Escape fraction of stannane against wall decomposition

1. Statement

The vessel of a tin-plasma EUV source is modelled as a volume V filled with hydrogen buffer gas and bounded, wholly or in part, by tin-covered liners of area A. Tin on the liners is converted by hydrogen atoms to stannane, SnH₄. Each stannane molecule is then either carried away by the pump or decomposed in a hit on a liner, SnH₄ → Sn + 2H₂, which returns its tin atom to the wall. The escape fraction f is the fraction of the molecules formed that the pump carries away.

Result. In a well-mixed vessel with a small decomposition probability g per hit,

    f = 1/(1 + K),   K = (g u A/4)/S.   (1)

Here S is the pumping speed for stannane at the vessel, that is, the volume of gas removed per unit time, measured at the temperature and pressure of the vessel. The thermal speed u is the mean speed of the Maxwell distribution,

    u = √(8kT/(πm)),   (2)

where k is Boltzmann's constant, T the temperature and m the mass of one SnH₄ molecule.

Premises.

(P1) Stannane is dilute, so that its molecules move and react independently of one another. They do not decompose in the gas and do not return from the pump.

(P2) The gas and the walls have the same temperature T.

(P3) A hit on a liner decomposes the molecule with probability g, whatever the place, speed, angle and earlier history of the hit. All other walls are inert.

(P4) The pump removes each molecule with the constant probability per unit time Γ = S/V, wherever the molecule is.

(P5) The vessel is well mixed and g ≪ 1. Each derivation gives this premise its own precise form, set out in Section 4.

Consequences. Define the quantity

    W = g u A/4,   (3)

which has the dimension of a pumping speed. Equation (1) then reads f = S/(S + W): the liners compete for stannane like a second pump of speed W. Half the molecules escape when S = W, and a prescribed escape fraction requires

    S = W f/(1 − f).   (4)

Neither the volume nor the rate of formation appears in (1). If Q molecules are formed per unit time in a steady state, the liners lose tin at the net rate fQ. If redeposited tin is converted again with the same chance of escape, the number of conversions that an atom undergoes before it leaves has a geometric distribution with mean 1/f = 1 + K.

Example. Take a vessel with ruthenium-coated liners of area A = 0.2 m², covered with tin, at T = 300 K, and an assumed decomposition probability g = 10⁻⁴. The state of the surface enters through g, so the numbers that follow are those of this model. With m = 122.74 amu, equations (2) and (3) give u = 227 m/s and W = 0.00114 m³/s. For four assumed pumping speeds, (1) gives:

    S (m³/s)  |  K  |  f
    0.0002  |  5.69  |  0.150
    0.001  |  1.14  |  0.468
    0.005  |  0.227  |  0.815
    0.025  |  0.0455  |  0.956

By (4), an escape fraction of 0.99 requires S = 0.113 m³/s.

The escape fraction f from (1) is plotted against the pumping speed S at A = 0.2 m² and T = 300 K, for the assumed g = 10⁻⁴ and for values ten times smaller and ten times larger. Each curve rises from f ≈ S/W, where the liners take back most of the stannane, through 1/2 at S = W, and approaches 1 where the pump dominates. Since g and S enter only through their ratio, a tenfold larger g shifts the curve by one decade and calls for ten times the pumping speed to reach the same f.

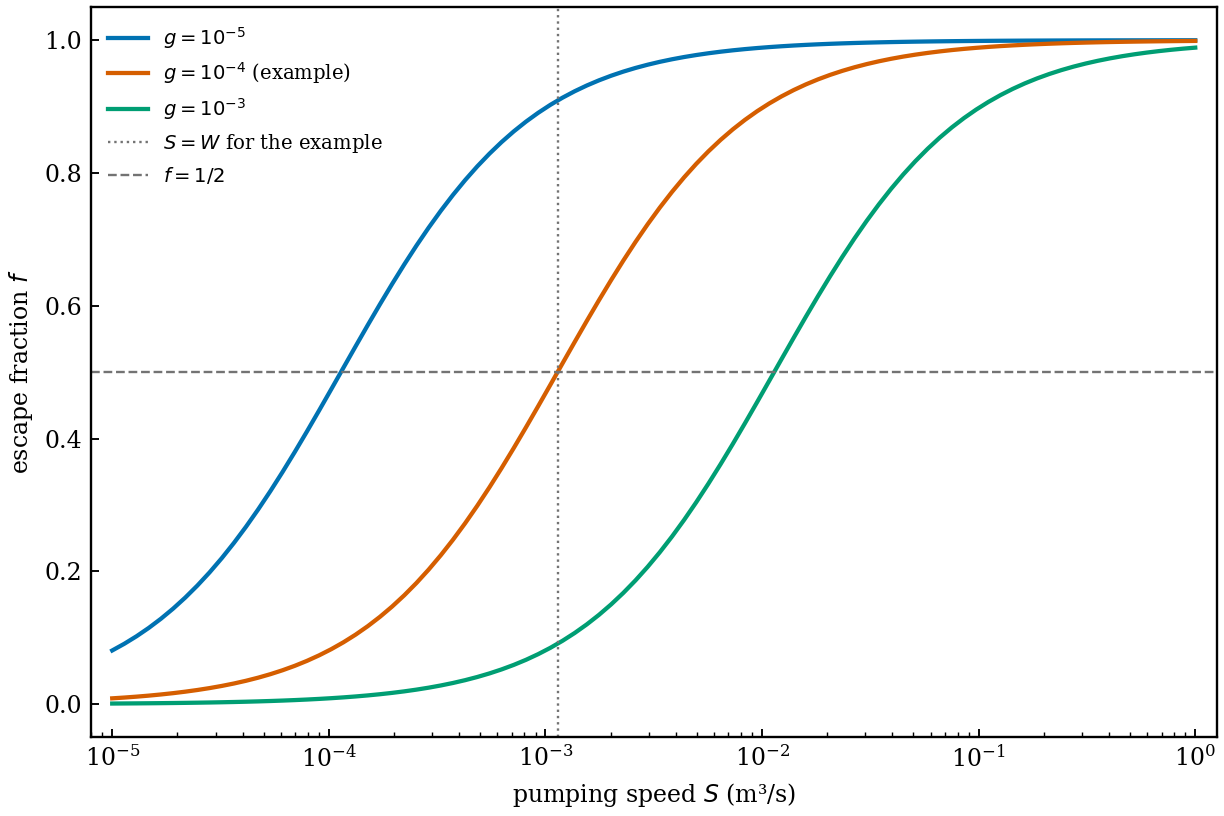

2. First derivation: balance of the population

This route describes the stannane by its number density n(t). It takes n to be uniform and the velocity distribution to be Maxwellian throughout the vessel, up to the surface of the liners.

Step 1. Rate of hits. Write σ² = kT/m. The velocity component z normal to a wall, counted positive toward the wall, has the probability density

    (2πσ²)^(−1/2) exp(−z²/(2σ²)).

A molecule with z > 0 reaches the wall within a time dt if it lies within a distance z dt of it. The number of hits per unit area and unit time is therefore

    J = n (2πσ²)^(−1/2) ∫₀^∞ z exp(−z²/(2σ²)) dz = nσ/√(2π),

since the integral equals σ². The mean speed of the same distribution is

    u = 4π (2πσ²)^(−3/2) ∫₀^∞ v³ exp(−v²/(2σ²)) dv = σ√(8/π),

since this integral equals 2σ⁴. This is equation (2). Eliminating σ between the two results gives

    J = n u/4.   (5)

Step 2. Balance. The liners receive JA hits per unit time, and by (P3) they destroy gJA = Wn molecules per unit time. The vessel holds nV molecules, so by (P4) the pump removes ΓnV = Sn per unit time. By (P1) there is no other loss. With a formation rate Q(t),

    V dn/dt = Q − Sn − Wn.   (6)

Step 3. Steady source. For constant Q the solution of (6) relaxes to

    n = Q/(S + W).

The pump then carries away Sn of the Q molecules formed per unit time, so that

    f = Sn/Q = S/(S + W) = 1/(1 + (g u A/4)/S),

which is (1).

Step 4. Source of finite duration. Let the vessel be free of stannane at first, and let a source of any time dependence form N molecules in all. After the source has stopped, (6) makes n decay as exp(−(S + W)t/V), so n vanishes at both ends of the process. Integrating (6) over the whole process gives

    0 = N − (S + W) ∫ n dt.

The number pumped away is S ∫ n dt = NS/(S + W). The escape fraction is again (1), whatever the time dependence of the source.

If the liners consist of patches with areas Aᵢ and probabilities gᵢ, each patch receives the same flux (5) and the losses add. Equation (1) then holds with gA replaced by Σ gᵢAᵢ.

3. Second derivation: history of one molecule

This route uses neither a number density nor the flux (5). It follows one molecule from its formation on a liner and adds the probabilities of all histories that end in the pump.

An excursion is the motion from a departure from a liner to the next hit on a liner. Its length ℓ and duration τ are defined with the pump switched off; pumping and decomposition are restored in Step 3. Angle brackets denote averages over excursions. The motion is specified as follows.

(a) A newly formed molecule, or one that has survived a hit, leaves the liner by Knudsen's law of diffuse thermal emission. Its direction has the probability cos θ dΩ/π, where θ is the angle to the inward normal and dΩ the element of solid angle. Its speed is independent of the direction and has the density

    p(v) = (v³/(2σ⁴)) exp(−v²/(2σ²)),   σ² = kT/m.   (7)

(b) Collisions with hydrogen occur with a mean free path λ. They change the direction and preserve the speed. The probability of a deflection depends on the deflection angle alone, and neither it nor λ depends on the speed. Inert walls reflect specularly.

(c) Successive excursions are statistically independent, and each starts from a point distributed uniformly over the liners. The mean path to a liner is finite from every position and direction, and ⟨τ²⟩ is finite.

Step 1. Mean length of an excursion. Let L(r, Ω) be the mean path still to be travelled before the next liner hit, for a molecule at position r moving along the unit vector Ω. Let L′(r, Ω) be the mean of L over the directions that result from one collision. In a short step ds the molecule collides with probability ds/λ, so to first order in ds

    L(r, Ω) = ds + (1 − ds/λ) L(r + Ω ds, Ω) + (ds/λ) L′(r, Ω).

Expanding and dividing by ds gives

    Ω·∇L = −1 + (L − L′)/λ.   (8)

Integrate (8) over all directions and over the volume. By (b), a deflection from one direction into another is as probable as the reverse deflection, so L′ and L have the same integral over directions. The collision term drops out, and the right side gives −4πV. The divergence theorem turns the left side into an integral over the boundary, with outward normal ν:

    ∮ dA ∫ (Ω·ν) L dΩ = −4πV.   (9)

On an inert wall an arriving direction and its mirror image have the same L and opposite values of Ω·ν, so their contributions cancel. On a liner, L = 0 for arriving directions, because the excursion ends there. For departing directions Ω·ν = −cos θ. Equation (9) becomes

    ∫ dA ∫ L cos θ dΩ = 4πV,

taken over the liners and the departing hemisphere. By (a) and (c), the left side divided by πA is the mean length of an excursion. Hence

    ⟨ℓ⟩ = 4(V/A).   (10)

The mean free path has cancelled, so (10) holds at any density of the buffer gas within model (b).

Step 2. Mean duration of an excursion. By (b) the speed is constant during an excursion and the path does not depend on it. Therefore τ = ℓ/v and ⟨τ⟩ = ⟨ℓ⟩⟨1/v⟩. From (7),

    ⟨1/v⟩ = (1/(2σ⁴)) ∫₀^∞ v² exp(−v²/(2σ²)) dv = √(π/8)/σ = 1/u,

where the integral equals σ³√(π/2) and u is the speed defined by (2). It follows that

    ⟨τ⟩ = 4(V/A)/u.   (11)

Step 3. Sum over histories. By (P4) a molecule remains unpumped for a time τ with probability exp(−Γτ). It therefore completes an excursion with probability

    φ = ⟨exp(−Γτ)⟩

and is pumped away during that excursion with probability 1 − φ. A molecule that completes an excursion survives the hit with probability 1 − g and starts afresh. By (c), the probability that it survives j hits and is pumped away during the next excursion is [(1 − g)φ]ʲ (1 − φ). These histories, for j = 0, 1, 2, …, are mutually exclusive and include every way of escaping. Their total probability f₂ is a geometric series:

    f₂ = (1 − φ) Σⱼ [(1 − g)φ]ʲ = (1 − φ)/(1 − (1 − g)φ).

Its reciprocal is

    1/f₂ = 1 + gφ/(1 − φ) = 1 − g + g/(1 − φ).   (12)

Equation (12) holds for any g between 0 and 1.

Step 4. The well-mixed limit. Define two pure numbers,

    ε = Γ⟨τ⟩ = 4(S/A)/u,   δ = Γ⟨τ²⟩/(2⟨τ⟩).   (13)

The second form of ε follows from (11) and Γ = S/V. The volume has cancelled from it, and g/ε = K. For y ≥ 0, Taylor's theorem gives

    y − y²/2 ≤ 1 − exp(−y) ≤ y.

Putting y = Γτ and averaging over excursions yields

    ε(1 − δ) ≤ 1 − φ ≤ ε.

For δ < 1, insertion in (12) gives

    1 + K − g ≤ 1/f₂ ≤ 1 + K/(1 − δ) − g.   (14)

As g and δ tend to zero at fixed K, both bounds tend to 1 + K. Thus f₂ tends to 1/(1 + (g u A/4)/S), which is (1).

4. What each route assumes

Common ground. Both routes use (P1) to (P4). The temperature enters the first through the velocity distribution in the gas and the second through the emission law (7). In the first route the factor 4 is the ratio of the mean speed to the one-way flux per molecule of unit density, equation (5). In the second it is the ratio of the full solid angle 4π to the cosine-weighted hemisphere π, equation (10).

The first route. This route needs no model of the collisions, no law of emission and no statement about where the molecules are formed. In their place it makes two assumptions about the population.

The first assumption is a Maxwell distribution at the liner, which carries equal fluxes toward the surface and away from it. A liner receives the flux J and, with formation spread evenly over it, gives off (1 − g)J + Q/A. With the source off, the ratio of the outgoing to the incoming flux is 1 − g. In the steady state Q = (S + W)n, so that Q/A = (ε + g)J and the ratio is 1 + ε. The assumption is therefore consistent when g ≪ 1 and ε ≪ 1. These conditions leave the ratio K = g/ε free. In the example, at S = 0.005 m³/s, ε = 4.40 × 10⁻⁴.

The second assumption is a uniform density. To turn it into a condition, let the vessel be a sphere of radius R, lined all over, with stannane formed evenly on the liner and spreading through the hydrogen with a constant diffusion coefficient D. With (P4), the steady density at a distance r from the centre obeys

    (D/r²) d/dr (r² dn/dr) = Γn.

The solution that is finite at the centre and equals n₀ at the wall is

    n(r) = n₀ (R/r) sinh(xr/R)/sinh x,   x = R√(Γ/D).

Its average over the volume is ηn₀, with

    η = 3(x coth x − 1)/x² = 1 − x²/15 + …

The pump removes Sηn₀ molecules per unit time. The liner, with the flux (5) evaluated at the wall, destroys Wn₀. The two rates add up to Q, so the escape fraction is

    f₁ = Sη/(Sη + W) = 1/(1 + K/η).   (15)

The density rises from the centre to the wall, so η < 1 and f₁ lies below the value (1). Equation (15) reduces to (1) when

    x²/15 = ΓR²/(15D) ≪ 1.   (16)

A sphere with the liner area of the example has R = 0.126 m and V = 0.00841 m³. With S = 0.005 m³/s and an assumed D = 0.05 m²/s, one finds x²/15 = 0.0126 and η = 0.988. Then f₁ = 0.813, against f = 0.815 from (1).

The second route. This route assumes nothing about the density or the velocity distribution in the gas. In their place it assumes formation on a liner, the emission law (a), the collision model (b) and the independence (c). The emission law and the collision model serve to establish the mean duration (11). Independence is what makes the series geometric. In a sphere lined all over, independence follows from (a) and symmetry, because every starting point gives the same distribution of τ and each emission is independent of the past.

In this route the premise of good mixing is δ ≪ 1. Consider an instant chosen at random in a long succession of excursions. It falls in a given excursion with a probability proportional to the duration of that excursion, and on average half of that duration remains. The mean wait for the next liner hit is therefore ⟨τ²⟩/(2⟨τ⟩). By (13), δ is the ratio of this wait to the pumping time V/S. Since ⟨τ²⟩ ≥ ⟨τ⟩², one has δ ≥ ε/2, so a small δ implies a small ε. The number of excursions per pumping time, 1/ε, is then large; in the example at S = 0.005 m³/s it is 2270.

The buffer gas leaves ⟨τ⟩ unchanged and enters the bounds (14) through δ. In the lined sphere without collisions, an excursion is a chord of length ℓ = 2R cos θ, and cos θ has the density 2 cos θ between 0 and 1. This gives ⟨ℓ⟩ = 4R/3, in agreement with (10), and ⟨ℓ²⟩ = 2R². From (7), ⟨1/v²⟩ = 4/(πu²). Hence

    ⟨τ²⟩/⟨τ⟩² = 9/(2π),   δ = 9ε/(4π).

For the sphere and pumping speed used above, δ = 3.15 × 10⁻⁴. Averaging exp(−2ΓR cos θ/v) numerically over direction and speed gives φ, and (12) then gives f₂ = 0.81469, against f = 0.81467 from (1).

If the approach to the wall is instead described as diffusion with coefficient D, the mean time Θ(r) to reach the wall from radius r obeys the first-passage equation D∇²Θ = −1, with Θ(R) = 0. Its solution is

    Θ(r) = (R² − r²)/(6D).

With pumping and decomposition switched off, the position at a random instant is uniform over the sphere. The mean wait is then the volume average of Θ, which is R²/(15D), and

    δ = ΓR²/(15D) = x²/15.

For a diffusing molecule in the lined sphere, the condition δ ≪ 1 of the second route is thus the condition (16) of the first. With the assumed D, the bounds (14) place f₂ between 0.813 and 0.815.

Relation between the routes. The balance (6) assigns to each molecule a rate of liner hits, (uA/4)/V, that does not depend on the time since its last hit. A constant rate corresponds to exponentially distributed durations τ with the mean (11). For that distribution

    φ = ∫₀^∞ exp(−Γτ) exp(−τ/⟨τ⟩) dτ/⟨τ⟩ = 1/(1 + ε),

and (12) becomes 1/f₂ = 1 + g/ε = 1 + K without any limit being taken. For any other distribution of durations with the same mean and δ < 1, the inequalities (14) confine 1/f₂ − 1/f to the interval from −g to Kδ/(1 − δ) − g.